Tensile stress from densification after attachment

Statement

A homogeneous isotropic film, bonded stress-free to a rigid substrate, loses a fraction μ of its mass while its stress-free density rises by the fraction δ = Δρ/ρ. Away from edges it acquires the equibiaxial stress (tension positive)

σ = Ms, M = E/(1 − ν), s = (1/3) ln[(1 + δ)/(1 − μ)], (1)

where E is Young's modulus and ν Poisson's ratio. At constant mass, to first order, σ = (M/3)(Δρ/ρ).

The premises are small isotropic shrinkage, stress linear in logarithmic elastic strain with constant E and ν, no flow or cracking, and equal initial and final temperatures.

Proof

Detached, the film would change volume by the factor (1 − μ)/(1 + δ), a logarithmic strain −s in each direction. Bonding fixes the in-plane lengths, requiring an elastic strain +s. The free surface makes the normal stress zero, so Hooke's law gives s = (1 − ν)σ/E, which is (1). The thickness strain is

ε = −s − 2νσ/E = −s(1 + ν)/(1 − ν). (2)

The bonded film's density therefore changes by the fraction (1 − μ)exp(−ε) − 1.

Dimensional analysis

No dimensionless group can be formed from E and the film thickness h, so σ/E depends on δ, μ and ν but not on h. A deformable substrate of thickness d and biaxial modulus Mₛ adds n = h/d and m = M/Mₛ. A release time τ adds t/τ, with t the annealing time.

Limits and crossovers

Shrinkage. Expanding (1),

3σ/M = δ + μ + (μ² − δ²)/2 + …

In the linear terms, densification dominates for μ ≪ δ, with relative correction μ/δ; mass loss dominates for δ ≪ μ, with relative correction δ/μ. The crossover is μ = δ.

Poisson's ratio. Expanding (1) and (2), with η = 1/2 − ν,

ν → 0: σ ≈ Es(1 + ν), ε ≈ −s(1 + 2ν);
ν → 1/2: σ ≈ 2Es(1 − 2η), ε ≈ −s(3 − 8η).

The two contributions to (2) are equal at ν = 1/3.

Substrate. In linear plate theory, film and free substrate carry forces ±P per width. Their couple P(h + d)/2 produces the curvature κ = 6P(h + d)/(Mh³ + Mₛd³), concave on the film side. Matching strains at the interface requires

s = P/(Mh) + P/(Mₛd) + κ(h + d)/2.

The mean film stress is thus P/h = gσ, with

1/g = 1 + mn + 3mn(1 + n)²/(1 + mn³). (3)

Varying one ratio at a time,

n → 0: g ≈ 1 − 4mn;
n → ∞: g ≈ [1 − 4/(mn)]/(mn);
m → 0: g ≈ 1 − mn(4 + 6n + 3n²);
m → ∞: g ≈ [1 − (4 + 6/n + 3/n²)/(mn)]/(mn).

The crossover is defined by g = 1/2.

Time. Assume first-order hydrogen release and s proportional to the amount released. Then σ(t)/σ(∞) = 1 − exp(−t/τ). This starts as (t/τ)(1 − t/2τ) and saturates with deficit exp(−t/τ); the leading asymptotes cross at t = τ.

Model of annealed PECVD silicon nitride

Assume Si₃N₄H₂ becomes Si₃N₄H, with δ = 1 %, E = 150 GPa, ν = 0.25, h = 100 nm, τ = 600 s, Mₛ = 180 GPa and d = 775 μm. Atomic masses of 28.085, 14.007 and 1.008 amu for Si, N and H give μ = 0.708 %.

The model's final stress is 1.14 GPa, against 0.667 GPa from (M/3)δ, which omits mass loss. Nine tenths of it develop in τ ln 10 = 1380 s. The thickness strain is −0.948 %, and the bonded density rises by 0.237 %, less than δ.

Substrate compliance lowers the stress by the fraction 5.73 × 10⁻⁴ and gives a radius of curvature of 159 m. By (3), the half-stress crossover lies at h = 136 μm.

How thick can the film be before the substrate no longer counts as rigid? The plot shows the mean stress gσ from (3) against h, with d = 775 μm, m = 1.11 and σ = 1.14 GPa held fixed, together with the thin-film limit (1 − 4mn)σ, cut off at zero. The stress stays close to σ for films up to a few micrometres thick and then falls, while the thin-film limit overestimates the loss and fails well before the crossover.

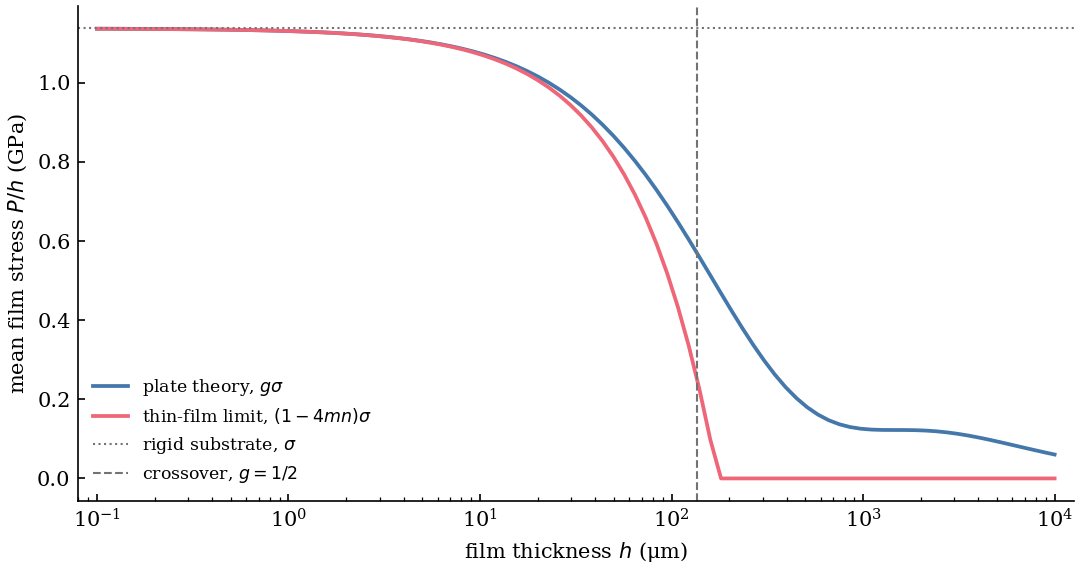

